Student: You claim that when a diatomic molecule splits on a surface, the coverage starts as √p. Twice the pressure means twice as many molecules arriving. Why not twice the coverage?

Lecturer: Because the equilibrium coverage balances arrival against departure, and a departure takes two atoms. We can derive the law from three premises.

First, the gas is a classical ideal gas of homonuclear molecules A₂ at temperature T and pressure p.

Second, the surface has a fixed number M of identical sites, each either empty or holding one atom. The energy levels of an adsorbed atom do not depend on which other sites are filled.

Third, the arrangement of the atoms over the sites is in equilibrium, and so is the reaction

A₂(gas) + S + S ⇌ A–S + A–S,

where S is an empty site. No intact molecules are adsorbed, and no atoms enter the solid.

With N adsorbed atoms, the coverage is θ = N/M, counted in atoms per site. I write k for Boltzmann's constant and h for Planck's constant.

Student: You have broken a bond without paying for it. Where is the dissociation energy?

Lecturer: In the choice of energy zero. I assign zero energy to the bare surface together with free molecules at rest in their ground state. Let ε be the energy released when one such molecule becomes two adsorbed atoms in their ground states. It equals twice the binding energy of an atom to its site minus the dissociation energy of the molecule, with all zero-point energies included. Each adsorbed atom then has its ground level at −ε/2. Call its partition function on one site q, with this zero of energy.

Student: Then the partition function of the layer is q to the power N.

Lecturer: Times the number of arrangements. The atoms are identical and the sites are distinguishable, so an arrangement is a choice of N sites out of M. By the second premise each choice carries the same weight:

Z(N) = C(M, N) q^N, where C(M, N) = M!/[N!(M − N)!].  (1)

The Helmholtz free energy is −kT ln Z, and the chemical potential of an adsorbed atom is its change when one atom is added. Equation (1) gives Z(N + 1)/Z(N) = q(M − N)/(N + 1). When both N and M − N are large, this ratio becomes q(1 − θ)/θ, and so

μ_ad = kT ln[θ/((1 − θ)q)].  (2)

Student: I see no square root there. Nothing in (2) knows that the atoms came from a molecule.

Lecturer: That information enters through the gas. For n molecules of mass m in a volume V, the partition function is (V z_int/Λ³)^n/n!. Here z_int is the sum over the internal states of one molecule. The length Λ = h/√(2πmkT) comes from the Gaussian momentum integral, which supplies a factor 1/Λ for each direction. Adding one molecule multiplies the partition function by V z_int/[(n + 1)Λ³]. For large n, with pV = nkT, the chemical potential of a molecule is therefore

μ_gas = kT ln(p/p₀), where p₀ = kT z_int/Λ³.  (3)

The pressure scale p₀ depends on temperature and not on p.

Student: And now you set the two chemical potentials equal.

Lecturer: That would turn one molecule into one atom. Hold the temperature and the total volume fixed and let δn molecules adsorb. The gas loses δn molecules and the layer gains 2δn atoms, so the total free energy changes by (2μ_ad − μ_gas)δn. It is stationary when

μ_gas = 2μ_ad.  (4)

This is a minimum, because further adsorption raises μ_ad and lowers μ_gas. Insert (2) and (3), divide by kT and exponentiate:

p/p₀ = θ²/[(1 − θ)²q²].

Define the equilibrium constant K = q²/p₀, which has the dimension of an inverse pressure. Then

θ²/(1 − θ)² = Kp.  (5)

Since θ lies between 0 and 1, we take the positive root, θ/(1 − θ) = √(Kp). Solving for θ gives the isotherm:

θ = √(Kp)/(1 + √(Kp)).  (6)

The square root comes from the factor of two in (4). For a molecule that stays intact on one site, the condition would be μ_gas = μ_ad, and the same steps would make θ/(1 − θ) proportional to p.

Student: I distrust the counting. The two atoms land side by side, and they have to be side by side to leave. How can you treat them as independent?

Lecturer: By the third premise the arrangements have equilibrated, and by the second they have equal weights, whatever their origin. We can count neighbours with those weights. Pick two adjacent sites. The number of arrangements with both filled is C(M − 2, N − 2). Dividing by C(M, N) gives the probability N(N − 1)/[M(M − 1)], which tends to θ² on a large surface. Likewise, both are empty with probability (M − N)(M − N − 1)/[M(M − 1)], which tends to (1 − θ)².

Now suppose that an empty adjacent pair is filled at a rate ap, and that a filled adjacent pair desorbs at a rate d. Let the coefficients a and d depend on temperature and not on the surrounding atoms. The two flows balance when

ap(1 − θ)² = dθ².

This is (5), with a/d = K. It also answers your first question. On a nearly empty surface, doubling p doubles the arrival rate, and the departure rate catches up when θ has grown by a factor √2.

Student: What if there is a barrier to splitting the molecule? That should lower the coverage.

Lecturer: K = q²/p₀ contains the states of the free molecule and of the adsorbed atom, and no barrier height. A barrier that reduces a must therefore reduce d by the same factor. The equilibrium coverage stays where it was.

Student: Then give me the two limits, with their errors.

Lecturer: Write x = √(Kp), so that

θ = x/(1 + x) and 1 − θ = 1/(1 + x).

For x ≪ 1 the first expression gives

θ ≈ (Kp)^(1/2).  (7)

The ratio of this estimate to the full value is 1 + x, so it is too high by the fraction x. For x ≫ 1 the second expression gives

1 − θ ≈ (Kp)^(−1/2),  (8)

which is too high by the fraction 1/x. So the coverage starts as p^(1/2), and the vacant fraction falls as p^(−1/2) at high pressure. Since d ln x/d ln p = 1/2, the logarithmic slopes at fixed temperature and any pressure are

d ln θ/d ln p = (1 − θ)/2 and d ln(1 − θ)/d ln p = −θ/2.

Half coverage occurs at p = 1/K. By (5), Kp equals 1/81 at θ = 1/10 and 81 at θ = 9/10, so going from one to the other takes a pressure factor of 6561.

Student: Equation (7) bothers me. It has an infinite slope at p = 0. Besides, if the surface starts bare and atoms come and go in pairs, N must be even, and you never imposed that.

Lecturer: Let us impose it, and the slope will become finite. Treat the gas as a reservoir. A state with N adsorbed atoms has taken N/2 molecules from it, so its weight is

Z(N) exp[Nμ_gas/(2kT)] = C(M, N) q^N (p/p₀)^(N/2) = C(M, N) x^N.

Add the binomial expansions of (1 + x)^M and (1 − x)^M. The odd terms cancel, so the sum of the weights over even N is

Ξ = [(1 + x)^M + (1 − x)^M]/2.

The mean coverage of this finite surface is θ_M = (x/M) d ln Ξ/dx. Differentiate, divide numerator and denominator by (1 + x)^M, and put r = (1 − x)/(1 + x):

θ_M = [x/(1 + x)] (1 − r^(M−1))/(1 + r^M),

1 − θ_M = [1/(1 + x)] (1 + r^(M−1))/(1 + r^M).  (9)

For any positive finite x we have |r| < 1. The powers of r vanish as M grows, and (6) returns.

Student: And if I keep M fixed and lower the pressure?

Lecturer: When Mx ≪ 1, the leading terms are the bare surface and a single pair: Ξ ≈ 1 + M(M − 1)x²/2. Then θ_M ≈ (M − 1)Kp, which is linear in p and has a finite slope.

To locate the square-root law, note that for x < 1 we have ln r = −2 artanh x ≤ −2x, so r^M ≤ exp(−2Mx). For x > 1 the same bound holds for |r|^M with 1/x in place of x. Thus (6) holds under our three premises when 1/M ≪ x ≪ M, which means that the surface carries many atoms and many vacancies.

Student: So far K is just a letter. Can you calculate it?

Lecturer: Yes, once we specify the internal motions. A harmonic oscillator with energy quantum E, with its levels counted from the ground state, has the geometric sum

z(E) = 1 + exp(−E/kT) + exp(−2E/kT) + … = 1/[1 − exp(−E/kT)].

Let the adsorbed atom have a nondegenerate electronic state and three such vibrations, each with quantum E_s. Then

q = exp[ε/(2kT)] z(E_s)³.

Let the molecule have one electronic level of degeneracy g and a harmonic vibration with quantum E_g. Let it rotate as a rigid rotor with levels kT_rot J(J + 1), where T_rot ≪ T. Replacing the sum over J by an integral of (2J + 1) exp[−J(J + 1)T_rot/T] gives T/T_rot, which we divide by the symmetry number 2 of a homonuclear molecule. Nuclear spin factors are omitted from both phases, since they cancel in q²/p₀. Hence

z_int = g [T/(2T_rot)] z(E_g),

K = Λ³ z(E_s)⁶ exp(ε/kT)/(kT z_int).  (10)

Student: Does heating at fixed pressure empty the surface? The vibrational factor z(E_s)⁶ grows with T, so I do not find that obvious.

Lecturer: Define the isosteric heat per molecule as Q_st = kT² (∂ ln p/∂T) at fixed θ. By (5), fixed θ means fixed Kp, so Q_st = −kT² d ln K/dT at every coverage. In (10), the factor Λ³ contributes T^(−3/2), the factor 1/(kT) contributes T^(−1), and the rotation contributes another T^(−1). Each oscillator gives kT² d ln z/dT = u(E), where u(E) = E/[exp(E/kT) − 1]. Collecting the terms,

Q_st = ε + (7/2)kT + u(E_g) − 6u(E_s).  (11)

Differentiating (6) at fixed pressure then gives

∂θ/∂T = −θ(1 − θ) Q_st/(2kT²).

Since exp(y) − 1 > y for positive y, each u lies between 0 and kT, and so Q_st > ε − (5/2)kT. The condition ε > (5/2)kT is therefore sufficient for heating to lower the coverage.

Student: Show me numbers for O₂ on Ag(111).

Lecturer: We take O₂, of mass 32 amu, over a model metal face that stands for Ag(111), from 450 to 600 K. The remaining parameters are assumed, so the results belong to the model and not to real silver. For the layer I assume ε = 1.2 eV and E_s = 50 meV. For the molecule I assume E_g = 200 meV, T_rot = 2 K and g = 3.

At 500 K these give Λ = 0.0138 nm and z_int = 379, so p₀ = 9.94 × 10¹⁴ Pa. The site partition function is q = 3.45 × 10⁶, and K = q²/p₀ = 0.0120 Pa⁻¹. Equation (11) gives Q_st = 1.216 eV per molecule.

Even at 600 K, (5/2)kT is 0.129 eV, below ε, so the coverage falls with temperature throughout the range. Equations (10) and (6) give the half-coverage pressure 1/K and the coverage at p = 100 Pa:

T = 450 K:  1/K = 3.60 Pa,  θ = 0.840
T = 500 K:  1/K = 83.6 Pa,  θ = 0.522
T = 550 K:  1/K = 1080 Pa,  θ = 0.233
T = 600 K:  1/K = 8980 Pa,  θ = 0.0954

Student: Then let me test the exponents. Quadrupling the pressure should double the coverage at the low end and halve the vacant fraction at the high end.

Lecturer: Stay at 500 K. Raising p from 0.01 Pa to four times that value takes θ from 0.0108 to 0.0214. That is a factor of 1.98, against the limiting value 2 from (7). Raising p from 25000 Pa to four times that value takes the vacant fraction from 0.0547 to 0.0281. That is a factor of 0.514, against the limiting value 1/2 from (8).

Compare the full isotherm (6) with its two limits on logarithmic axes, still at 500 K. The coverage follows the straight line (7), of slope 1/2, at low pressure, and the vacant fraction follows the line (8), of slope −1/2, at high pressure. The two fractions cross at p = 1/K = 83.6 Pa, where both limits give 1, twice the full value.

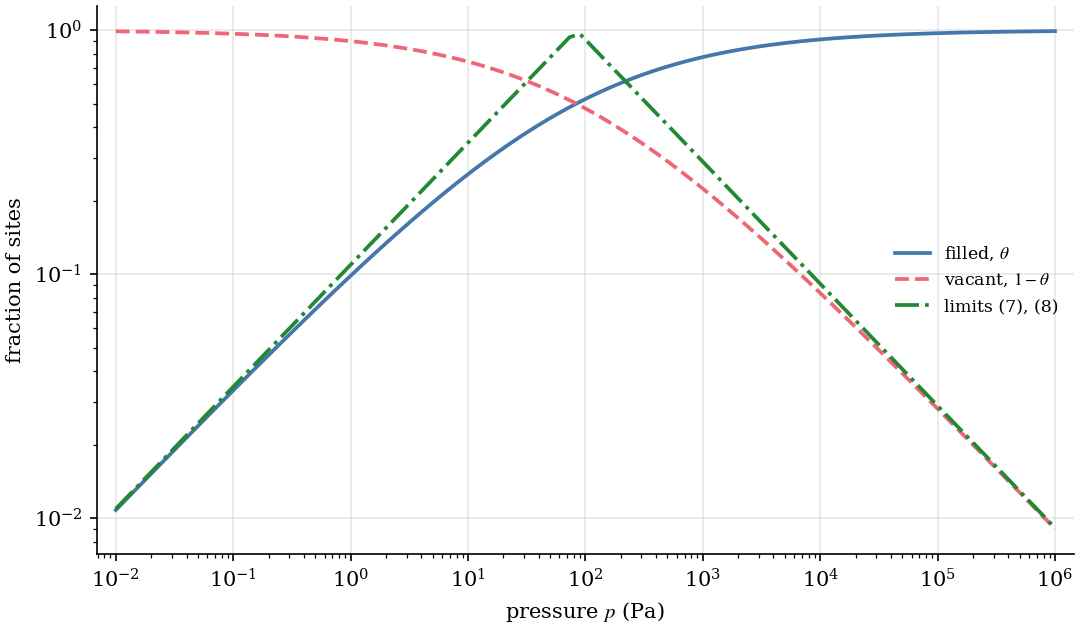

